# Interface width for a 100 mK valley splitting

Hi Nadia,

You asked how sharp the Si/SiGe interface must be for the valley splitting to match $k_BT$ at 100 mK, 8.6 µeV. For a uniform alloy, you can get the width from the white dots in panel (b).

They mark $|W(2k_0)|$, the Fourier component of confinement $V$ times envelope density $F^2$ that couples the valleys at $\pm k_0$. The envelopes are effective-mass solutions for a 0.15 eV barrier and 0.1 MV/cm; $\sigma$ is the Gaussian smearing of the step.

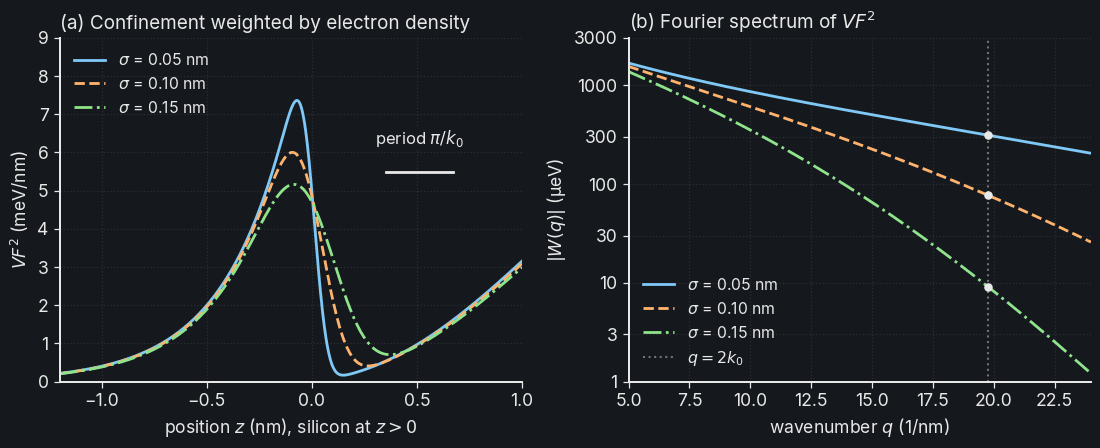

To leading order, $E_v\simeq2|C_0||W(2k_0)|$, with Bloch overlap $|C_0|\approx0.16$ from an empirical pseudopotential. You therefore need $|W|\approx8.6/0.32\approx27$ µeV.

Find that height on the dotted line and see how it divides the gap between the lower two dots. Since $\ln|W|$ is nearly linear in $\sigma^2$, take the same fraction between $0.0100$ and $0.0225\ \mathrm{nm}^2$. I get $\sigma\approx0.13$ nm, or a 10–90% width of $2.56\sigma\approx0.33$ nm.

Grown interfaces are typically 0.5–1 nm wide, so I wouldn't base the device on this uniform-interface splitting. Let's evaluate alloy disorder for the actual Ge profile before fixing the operating temperature.

Best,
Tomasi